\section*{Overpolish needed for the last of many sites to clear}

\subsection*{1. Premises and conventions}

A metal film is polished off a wafer divided into $N\ge2$ sites, called patches.

\begin{itemize}
\item[P1.] Patch $i$ clears at time $T_i$ and stays clear. Polishing stops on all patches at once.
\item[P2.] $T_i=m+sZ_i$. The $Z_i$ are jointly normal with mean 0, variance 1 and correlations $r_{ij}=\mathrm{E}[Z_iZ_j]$. The mean $m$ and the standard deviation $s>0$ are the same for all patches and do not depend on $N$.
\item[P3.] Polishing stops at a time $m+\tau$ fixed in advance. The interval $\tau$ is the overpolish.
\item[P4.] The whole wafer must be clear at the stop with a prescribed probability $P$, where $0<P<1$.
\end{itemize}

Logarithms are natural. Limits are taken for $N\to\infty$ at fixed $P$, and $o(\epsilon)$ is a term whose ratio to $\epsilon$ tends to zero. The standard normal density, distribution function and upper tail are
\begin{equation}
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\quad \Phi(x)=\int_{-\infty}^x\varphi(t)\,dt,\quad Q(x)=1-\Phi(x).
\end{equation}
The number $z_P$ is defined by $\Phi(z_P)=P$.

The last patch clears at $T_{\max}=m+sM$, with $M=\max_i Z_i$. Let $F(x)=\Pr(M\le x)$. This function is continuous, because $\Pr(M=x)\le\sum_i\Pr(Z_i=x)=0$. By P1 and P3 the wafer is clear at the stop with probability $F(\tau/s)$. The least overpolish that meets P4 is therefore
\begin{equation}\label{eq:def}
\tau_P=s\,x_P,\qquad F(x_P)=P,
\end{equation}
where $x_P$ is the smallest root. It is proportional to $s$ and independent of $m$.

\subsection*{2. Independent patches at finite $N$}

Sections 2 to 6 take $r_{ij}=0$ for $i\ne j$. Uncorrelated jointly normal variables are independent. The event $M\le x$ means that every $Z_i\le x$, so the probabilities multiply:
\begin{equation}\label{eq:ind}
F(x)=\Phi(x)^N=[1-Q(x)]^N.
\end{equation}
Write $\xi_P$ for $x_P$ in this case. Taking the $N$th root gives
\begin{equation}\label{eq:xi}
Q(\xi_P)=1-P^{1/N},\qquad \tau_P=s\,\xi_P.
\end{equation}
The root is unique, since $Q$ falls strictly from 1 to 0.

A lemma controls the $N$th power. For $0\le q<1$, write $-\ln(1-q)=\int_0^q dt/(1-t)$. The integrand lies between 1 and $1/(1-q)$, so
\begin{equation}\label{eq:log}
q\le-\ln(1-q)\le\frac{q}{1-q}.
\end{equation}
Let a count $J$ grow while $Jq$ tends to a finite limit $\lambda$. Then $q\to0$, and both bounds, multiplied by $J$, tend to $\lambda$. Hence
\begin{equation}\label{eq:lemma}
J\to\infty,\quad Jq\to\lambda\quad\Longrightarrow\quad(1-q)^J\to e^{-\lambda}.
\end{equation}
With $J=N$ and $q=Q(x)$, the product $NQ(x)$ is the expected number of patches still covered at time $m+sx$. The last patch thus clears in the range where $NQ(x)$ is of order one.

\subsection*{3. The normal tail}

Use $\varphi'(t)=-t\varphi(t)$ and integrate by parts. For $x>0$,
\begin{equation}
Q(x)=\int_x^\infty\frac{t\varphi(t)}{t}\,dt=\frac{\varphi(x)}{x}-\int_x^\infty\frac{\varphi(t)}{t^2}\,dt.
\end{equation}
The same step applied to the last integral gives
\begin{equation}
Q(x)=\frac{\varphi(x)}{x}-\frac{\varphi(x)}{x^3}+3\int_x^\infty\frac{\varphi(t)}{t^4}\,dt.
\end{equation}
Both remaining integrals are positive. Dropping each in turn gives
\begin{equation}\label{eq:mills}
\Bigl(1-\frac1{x^2}\Bigr)\frac{\varphi(x)}{x}<Q(x)<\frac{\varphi(x)}{x}.
\end{equation}
So the ratio of $Q(x)$ to $\varphi(x)/x$ tends to 1 as $x\to\infty$.

A second bound follows by shifting the integration variable. For $x\ge0$,
\begin{equation}\label{eq:gauss}
Q(x)=e^{-x^2/2}\int_0^\infty e^{-xt}\varphi(t)\,dt\le\tfrac12e^{-x^2/2},
\end{equation}
because $e^{-xt}\le1$ and half of the normal weight lies at $t>0$.

\subsection*{4. Locating the last clearing time}

Guided by \eqref{eq:mills}, set $N\varphi(x)/x=1$ and take logarithms:
\begin{equation}\label{eq:loc}
\frac{x^2}{2}+\ln x+\frac12\ln2\pi=\ln N.
\end{equation}
At large $x$ the quadratic term dominates the left side. Equating it to $\ln N$ defines the scale
\begin{equation}
a=\sqrt{2\ln N}.
\end{equation}
Put $x=a-\delta$ in \eqref{eq:loc} and cancel $a^2/2=\ln N$:
\begin{equation}\label{eq:delta}
-a\delta+\frac{\delta^2}{2}+c+\ln\Bigl(1-\frac{\delta}{a}\Bigr)=0,\qquad c=\ln\bigl(a\sqrt{2\pi}\bigr).
\end{equation}
Since $2c=\ln(2\pi a^2)=\ln(4\pi\ln N)$,
\begin{equation}
c=\tfrac12(\ln\ln N+\ln4\pi).
\end{equation}
Balancing the first and third terms of \eqref{eq:delta} gives $\delta=c/a$. The other two terms then equal $c^2/(2a^2)$ and $\ln(1-c/a^2)$. Both tend to zero, because $c$ grows as $\ln a$. The candidate location is
\begin{equation}\label{eq:b}
b=a-\frac{c}{a}=a-\frac{\ln\ln N+\ln4\pi}{2a}.
\end{equation}

\subsection*{5. Limit law and overpolish}

Measure distances from $b$ in units of $1/a$. For fixed real $y$ put
\begin{equation}\label{eq:scale}
x=b+\frac{y}{a}=a+\frac{y-c}{a}.
\end{equation}
Squaring gives
\begin{equation}
\frac{x^2}{2}=\ln N+(y-c)+\frac{(y-c)^2}{2a^2}.
\end{equation}
Insert this in $\varphi(x)$. The term $\ln N$ cancels the factor $N$, and $e^c=a\sqrt{2\pi}$ cancels the normalisation:
\begin{equation}
\frac{N\varphi(x)}{x}=e^{-y}\,\frac{a}{x}\,\exp\Bigl[-\frac{(y-c)^2}{2a^2}\Bigr].
\end{equation}
As $N\to\infty$, $(y-c)/a\to0$. Hence $a/x\to1$, the last factor tends to 1, and $x\to\infty$. With \eqref{eq:mills},
\begin{equation}\label{eq:count}
NQ\Bigl(b+\frac ya\Bigr)\to e^{-y}.
\end{equation}
Apply the lemma \eqref{eq:lemma} to \eqref{eq:ind} with $\lambda=e^{-y}$:
\begin{equation}\label{eq:gumbel}
F\Bigl(b+\frac ya\Bigr)\to G(y)=\exp(-e^{-y}).
\end{equation}
The variable $a(M-b)$ thus converges in distribution to the Gumbel law $G$.

Next invert the limit. The function $G$ is continuous and strictly increasing, and $G(y_P)=P$ at
\begin{equation}
y_P=-\ln(-\ln P).
\end{equation}
For any $\epsilon>0$, $G(y_P-\epsilon)<P<G(y_P+\epsilon)$. By \eqref{eq:gumbel} the same inequalities hold, for all large enough $N$, for the values of $F$ at $b+(y_P\pm\epsilon)/a$. Since $F$ is monotonic, $\xi_P$ lies between these two points. As $\epsilon$ is arbitrary, $a(\xi_P-b)\to y_P$. Under P1 to P4, for independent patches, the overpolish is therefore
\begin{equation}\label{eq:main}
\boxed{\tau_P=s\Bigl[a-\frac{\ln\ln N+\ln4\pi}{2a}-\frac{\ln(-\ln P)}{a}+o\Bigl(\frac1a\Bigr)\Bigr]}
\end{equation}
with $a=\sqrt{2\ln N}$.

\subsection*{6. Consequences}

\paragraph{Typical last clearing time.} The limit density is $G'(y)=\exp(-y-e^{-y})$, with derivative $(e^{-y}-1)G'(y)$. Its maximum is at $y=0$, which corresponds to the time
\begin{equation}\label{eq:typ}
T_{\mathrm{typ}}=m+sb=m+s\Bigl[a-\frac{\ln\ln N+\ln4\pi}{2a}\Bigr].
\end{equation}
Here ``typical'' means the mode of the limit law. Since $G(0)=1/e$, a stop at $T_{\mathrm{typ}}$ leaves metal on a fraction of wafers that tends to $1-1/e$. The median of $T_{\max}$ follows from \eqref{eq:main} with $y_{1/2}=-\ln\ln2$.

\paragraph{Growth with $N$.} Divide \eqref{eq:main} by $sa$. Both $c/a^2$ and $y_P/a^2$ tend to zero, so
\begin{equation}\label{eq:growth}
\frac{\tau_P}{s\sqrt{2\ln N}}\to1.
\end{equation}
The overpolish grows as the square root of $\ln N$, with a leading coefficient that does not depend on $P$.

\paragraph{More patches.} Multiply $N$ by a fixed integer $k$. The condition $\Phi^{kN}=P$ is the condition $\Phi^N=P^{1/k}$, and replacing $P$ by $P^{1/k}$ adds $\ln k$ to $y_P$. Hence
\begin{equation}
\tau_P(kN)-\tau_P(N)=\frac sa\,[\ln k+o(1)].
\end{equation}

\paragraph{Stricter target.} Let $f=1-P$ be the allowed fraction of wafers with residue. Put $q=f$ in \eqref{eq:log} and take logarithms:
\begin{equation}
\ln\frac1f+\ln(1-f)\le y_P\le\ln\frac1f.
\end{equation}
As $N\to\infty$ at fixed $f$, the required margin $s(\xi_P-b)$ beyond $T_{\mathrm{typ}}$, measured in units of $s/a$, tends to $y_P$. This limit differs from $\ln(1/f)$ by at most $-\ln(1-f)$.

\paragraph{Concentration.} Fix $\epsilon>0$ and $y>0$. For large enough $N$, $y/a<\epsilon$, so the upper limit of $\Pr(|M-b|>\epsilon)$ is at most $G(-y)+1-G(y)$. This bound tends to zero as $y\to\infty$. Therefore
\begin{equation}\label{eq:conc}
M-b\to0\quad\text{in probability}.
\end{equation}

\subsection*{7. Bounds for correlated patches}

Now allow any $r_{ij}$. The probability of a union of events is at most the sum of their probabilities, so $1-F(x)\le NQ(x)$. Any $x$ with $NQ(x)\le1-P$ meets P4, which gives
\begin{equation}\label{eq:union}
\tau_P\le s\,\bar x_P,\qquad Q(\bar x_P)=\frac{1-P}{N}.
\end{equation}
By \eqref{eq:gauss}, the choice $x^2=2\ln[N/(1-P)]$ with $x>0$ also satisfies $NQ(x)\le1-P$. Thus
\begin{equation}
\tau_P\le s\sqrt{2\ln N+2\ln\frac1{1-P}}.
\end{equation}
No correlation allowed by P2 makes the overpolish grow faster than $s\sqrt{2\ln N}$ at leading order.

Slepian's inequality compares two jointly normal vectors with zero means and unit variances. If $r_{ij}\ge\tilde r_{ij}$ for all pairs, the distribution functions of their maxima obey $F(x)\ge\tilde F(x)$ for every $x$. By \eqref{eq:def}, raising correlations cannot raise $\tau_P$. Comparison with independent patches gives
\begin{equation}\label{eq:slepian}
r_{ij}\ge0\ \text{for all pairs}\quad\Longrightarrow\quad\tau_P\le s\,\xi_P.
\end{equation}
If all $r_{ij}=1$, then $M=Z_1$ and $\tau_P=sz_P$ for every $N$. A lower bound that grows with $N$ therefore needs a further premise on the correlations.

\subsection*{8. Correlation within groups}

Divide the wafer into $K$ groups of $n$ patches, $N=Kn$. For patch $j$ of group $g$ take
\begin{equation}\label{eq:model}
Z_{gj}=\sqrt\rho\,U_g+\sqrt{1-\rho}\,V_{gj},\qquad 0<\rho<1,
\end{equation}
where all $U_g$ and $V_{gj}$ are independent standard normal variables. Each $Z_{gj}$ has variance $\rho+(1-\rho)=1$, as P2 requires. Two patches of one group share $U_g$ and have correlation $\rho$. Different groups are independent.

Given $U_g=u$, the patches of the group are independent, and each is clear at $m+sx$ if $V_{gj}\le(x-\sqrt\rho\,u)/\sqrt{1-\rho}$. Multiply these $n$ probabilities, average over $u$, and then multiply over the groups:
\begin{equation}\label{eq:H}
F(x)=H_n(x)^K,\qquad H_n(x)=\int_{-\infty}^\infty\varphi(u)\,\Phi\Bigl(\frac{x-\sqrt\rho\,u}{\sqrt{1-\rho}}\Bigr)^n du.
\end{equation}
With \eqref{eq:def} this determines $\tau_P$ at finite $N$.

Now let $K\to\infty$ at fixed $n$ and $\rho$. Let $p=1-H_n(x)$ be the probability that a given group is not yet clear. Let $p_2$ be the probability that two given patches of it are both still covered. Bonferroni's inequalities give
\begin{equation}\label{eq:bonf}
nQ(x)-\tfrac12n(n-1)\,p_2\le p\le nQ(x).
\end{equation}
If two of the $Z_{gj}$ both exceed $x$, their sum exceeds $2x$. The sum is normal with mean 0 and variance $2(1+\rho)$, so
\begin{equation}
p_2\le Q(\kappa x),\qquad\kappa=\sqrt{\frac{2}{1+\rho}}>1.
\end{equation}
Use the upper bound of \eqref{eq:mills} for $Q(\kappa x)$ and the lower bound for $Q(x)$. Since $\kappa^2-1=(1-\rho)/(1+\rho)$, for $x>1$
\begin{equation}
\frac{p_2}{Q(x)}<\frac{1}{\kappa(1-x^{-2})}\exp\Bigl[-\frac{1-\rho}{1+\rho}\,\frac{x^2}{2}\Bigr].
\end{equation}
The right side tends to zero as $x\to\infty$, and \eqref{eq:bonf} then gives $p/[nQ(x)]\to1$. With $x$ from \eqref{eq:scale} and the limit \eqref{eq:count},
\begin{equation}
Kp=NQ(x)\,\frac{p}{nQ(x)}\to e^{-y}.
\end{equation}
The lemma \eqref{eq:lemma}, with $J=K$ and $q=p$, gives $F=(1-p)^K\to G(y)$. The inversion in Section 5 applies unchanged. So \eqref{eq:main} holds for groups of fixed size and fixed $\rho<1$. The count that enters $a$ is the number of patches $N$, not the number of groups $K$.

\subsection*{9. Wafer-wide correlation}

Take $K=1$ and $n=N$ in \eqref{eq:model}, with $\rho$ fixed. All patches share one offset $U$, which passes through the maximum:
\begin{equation}\label{eq:split}
M=\sqrt\rho\,U+\sqrt{1-\rho}\,M_0,\qquad M_0=\max_jV_j.
\end{equation}
Here $M_0$ is the maximum of $N$ independent standard normal variables, so $M_0-b\to0$ in probability by \eqref{eq:conc}. By Slutsky's theorem, adding a term that tends to zero in probability leaves a limit law unchanged. Hence $M-\sqrt{1-\rho}\,b$ converges in distribution to $\sqrt\rho\,U$. This normal law has a continuous, strictly increasing distribution function, and inversion as in Section 5 gives
\begin{equation}\label{eq:wide}
\tau_P=s\bigl[\sqrt{1-\rho}\,b+\sqrt\rho\,z_P+o(1)\bigr].
\end{equation}
The first term covers the spread within a wafer. The second covers the spread from wafer to wafer and does not depend on $N$.

Now take any pattern with $0\le r_{ij}\le\rho<1$ for $i\ne j$. Slepian's inequality places its overpolish between the wafer-wide value \eqref{eq:wide} and the independent value \eqref{eq:main}. Divide by $sa$ and use $b/a\to1$:
\begin{equation}
\sqrt{1-\rho}\le\liminf\frac{\tau_P}{s\sqrt{2\ln N}}\le\limsup\frac{\tau_P}{s\sqrt{2\ln N}}\le1.
\end{equation}
Growth as $\sqrt{\ln N}$ thus holds for all non-negative correlations that stay below a fixed $\rho<1$.

\subsection*{10. Stopping on an endpoint signal}

Keep the wafer-wide model. Given $U$, the clearing times are independent and normal, with standard deviation $s\sqrt{1-\rho}$ and mean
\begin{equation}
t_e=m+s\sqrt\rho\,U.
\end{equation}
The number of patches clear at $t_e$ is binomial, with $N$ trials of probability $1/2$. The cleared fraction then has mean $1/2$ and standard deviation $1/(2\sqrt N)$, so $t_e$ marks the half-clearance of that wafer.

Replace P3 by this premise: a detector reports $t_e$ without noise or delay, and polishing stops at $t_e+\tau^e$. By \eqref{eq:split}, $T_{\max}-t_e=s\sqrt{1-\rho}\,M_0$, which is free of $U$. Applying \eqref{eq:xi} to $M_0$ gives, at finite $N$,
\begin{equation}\label{eq:end}
\tau^e_P=s\sqrt{1-\rho}\;\xi_P.
\end{equation}
We require $P\ge2^{-N}$, so that $\xi_P\ge0$ and the stop does not precede the signal.

Since $\mathrm{E}[t_e]=m$, the mean polishing time is $m+\tau^e_P$. At equal $P$, the mean time saved per wafer against a timed stop is $\tau_P-\tau^e_P$. From \eqref{eq:wide}, \eqref{eq:end} and $\xi_P-b\to0$,
\begin{equation}\label{eq:save}
\tau_P-\tau^e_P\to s\sqrt\rho\,z_P.
\end{equation}
This limit is positive for $P>1/2$.

\subsection*{11. Numerical illustration}

A tungsten film is cleared from a wafer of $N=10000$ correlated patches with $s=1.5$~s. The correlation is an assumed model parameter, $\rho=0.4$. It acts either within $K=100$ groups of assumed size $n=100$, or across the whole wafer. The times below are results of these models. The targets are $P=0.5$ and $P=0.99$, for which $y_P=0.367$ and $4.60$.

The constants are
\begin{equation}
a=4.292,\qquad c=2.376,\qquad b=3.738.
\end{equation}
The leading term \eqref{eq:growth} is $sa=6.44$~s. For independent patches the typical last clearing time \eqref{eq:typ} lies $sb=5.61$~s after $m$. By \eqref{eq:ind}, a stop at that time clears the wafer with probability 0.396.

The table lists the overpolish in seconds. Rows marked asymptotic omit the $o$ term. The other rows solve the finite-$N$ equations numerically.

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $P=0.5$ & $P=0.99$\\
\hline
Upper bound, any correlation, \eqref{eq:union} & 5.836 & 7.130\\
Independent, \eqref{eq:xi} & 5.716 & 7.129\\
Independent, asymptotic, \eqref{eq:main} & 5.736 & 7.215\\
Groups, \eqref{eq:H} & 5.622 & 7.114\\
Wafer-wide, \eqref{eq:H} with $K=1$ & 4.469 & 6.861\\
Wafer-wide, asymptotic, \eqref{eq:wide} & 4.344 & 6.551\\
Wafer-wide, endpoint, \eqref{eq:end} & 4.428 & 5.522\\
\hline
\end{tabular}
\end{center}

For independent patches, \eqref{eq:main} exceeds the finite-$N$ value by 0.35\% and 1.2\% at the two targets. Both correlated models need less overpolish than independent patches, as \eqref{eq:slepian} requires.

The overpolish rises only slowly with the number of patches, as the figure shows for independent patches with $s=1.5$~s at the targets $P=0.5$ and $P=0.99$. The asymptotic form \eqref{eq:main} lies above the finite-$N$ solution \eqref{eq:xi} over the plotted range; it is close throughout for the median and approaches more slowly for the stricter target. The leading term $s\sqrt{2\ln N}$ alone, which does not depend on $P$, runs between the curves for the two targets.

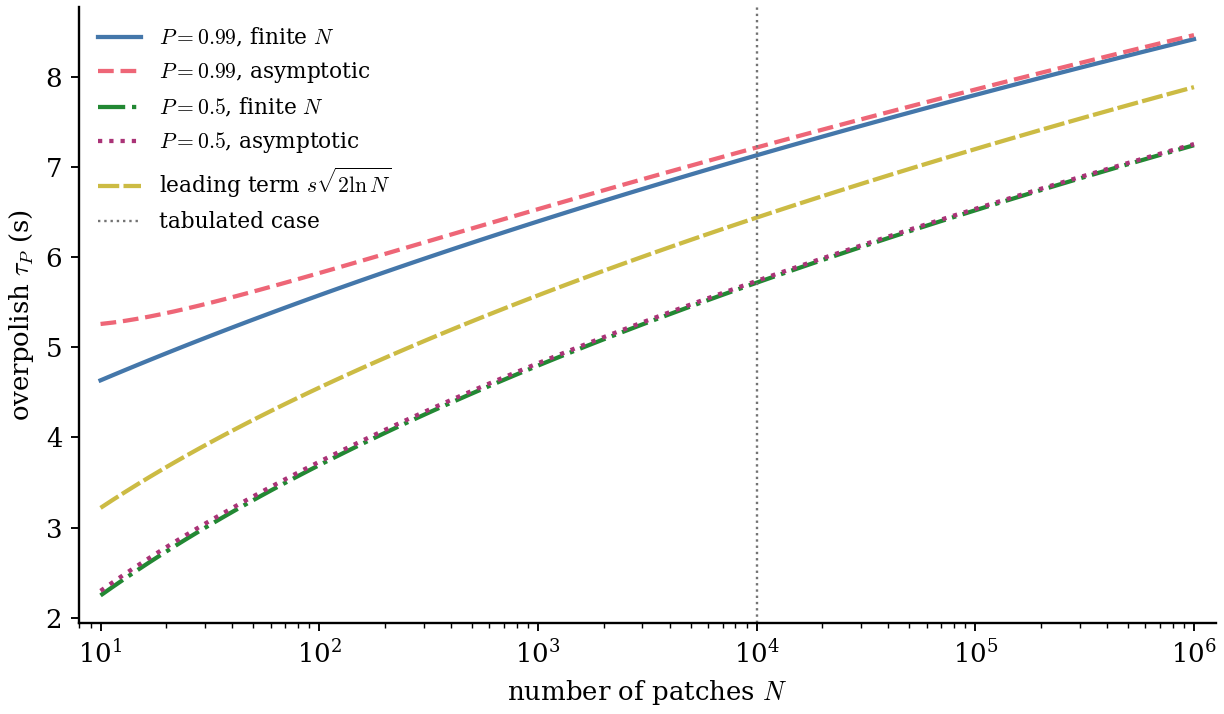

The remaining figures refer to $P=0.99$. Ten times as many independent patches would raise the overpolish from 7.13~s to 7.80~s.

Correlation within groups lowers the overpolish by less than 1\%, to 7.11~s. Counting each group as one site, with $K$ in place of $N$ in \eqref{eq:xi}, would give 5.58~s. By \eqref{eq:H}, that stop clears the wafer with probability 0.46 and misses the target.

With wafer-wide correlation a timed stop needs 6.86~s. The asymptotic value is shorter and gives a clearing probability of 0.979. A stop on the endpoint signal needs 5.52~s after half-clearance. It saves on average 1.34~s per wafer, less than the large-$N$ limit of 2.21~s from \eqref{eq:save}.